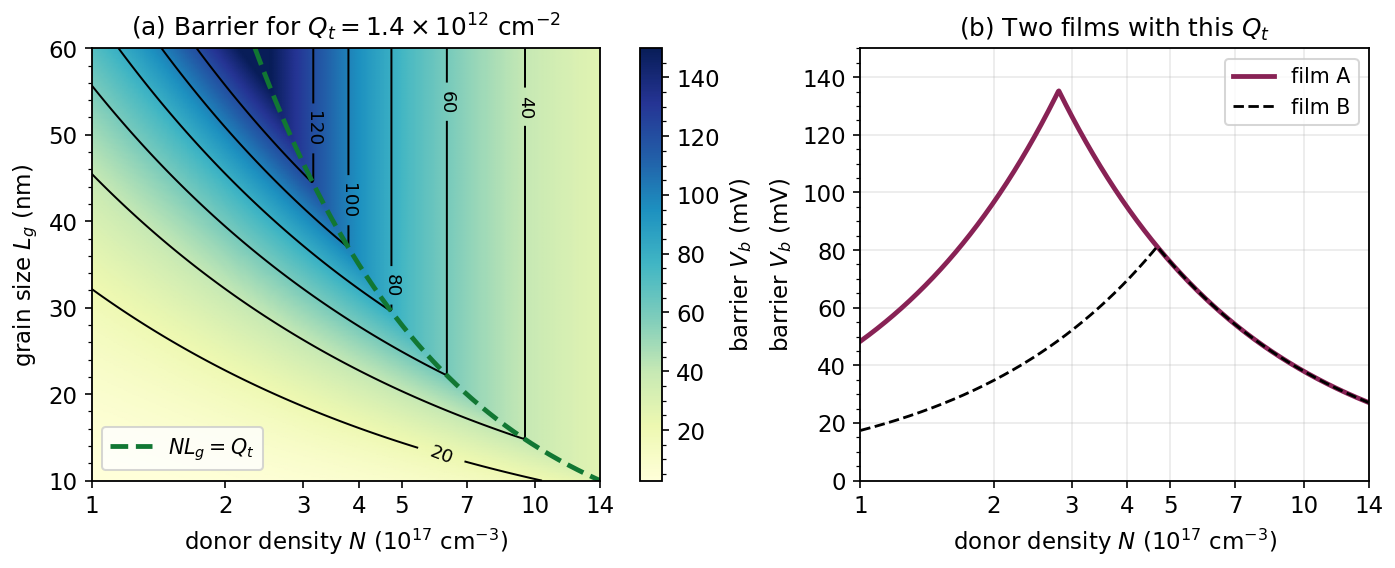

**Exercise**

The maps and curves come from a one-dimensional model of grain-boundary barriers in an n-type polycrystalline film with silicon-like permittivity $\varepsilon$. Each boundary holds $Q_t$ electron traps per area. It captures $q_t$ electrons per area, limited either by the traps or by the donors in a grain, and the barrier is

$$V_b=\frac{e\,q_t^2}{8\varepsilon N},$$

with $e$ the elementary charge and $N$ the donor density. Films A and B differ only in their grain size $L_g$.

1. Find $L_g$ for both films from the positions of features in panel (b).
2. Test the ratio of your two grain sizes using barrier heights at one common doping.
3. Film C has the same $Q_t$, with $N=6.3\times10^{17}\ \mathrm{cm^{-3}}$ and $V_b=60$ mV. What does this say about its grain size, and how would you change the doping of further films with the same grains to learn more?

**Solution**

**1.** A grain supplies at most $NL_g$ electrons per boundary area. While this is less than $Q_t$, the grain is fully depleted, $q_t=NL_g$, and

$$V_b=\frac{e\,N L_g^2}{8\varepsilon},$$

which rises with doping. Once the traps are full, $q_t=Q_t$ and $V_b\propto Q_t^2/N$, which falls. The tip of each curve therefore marks $NL_g=Q_t$.

Film A has its tip just left of the grid line at 3, at about $2.8\times10^{17}\ \mathrm{cm^{-3}}$:

$$L_g=\frac{1.4\times10^{12}\ \mathrm{cm^{-2}}}{2.8\times10^{17}\ \mathrm{cm^{-3}}}=5.0\times10^{-6}\ \mathrm{cm}=50\ \mathrm{nm}.$$

The same division at the dashed tip gives 30 nm for film B.

**2.** The doping must lie where both films are still on their rising branches, since only there does $V_b$ contain $L_g$. Go straight down from A's tip to the dashed curve. The two heights have a ratio of about 2.8, so the grain sizes have a ratio of $\sqrt{2.8}\approx1.7$, in agreement with $50/30$. This check needs no value of $Q_t$ or $\varepsilon$. Farther left, film B's barrier drops below $2k_BT/e$ (43 mV at 250 K), where the depletion picture becomes rough.

**3.** In panel (a), film C lies on the vertical part of the 60 mV contour. Every grain size along that line gives the same barrier, so the measurement sets only a lower bound, at the foot of the line on the green curve:

$$L_g\ge\frac{1.4\times10^{12}}{6.3\times10^{17}}\ \mathrm{cm}\approx22\ \mathrm{nm}.$$

Make further films with lower doping. Their barrier first grows, then starts to fall where the horizontal path at fixed $L_g$ crosses the green curve. That turning point fixes the grain size. Higher doping would only follow the branch that all these films share. In a real film, incompletely filled traps can lower and round the tip, so fitting both flanks is safer than relying on the highest point alone.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
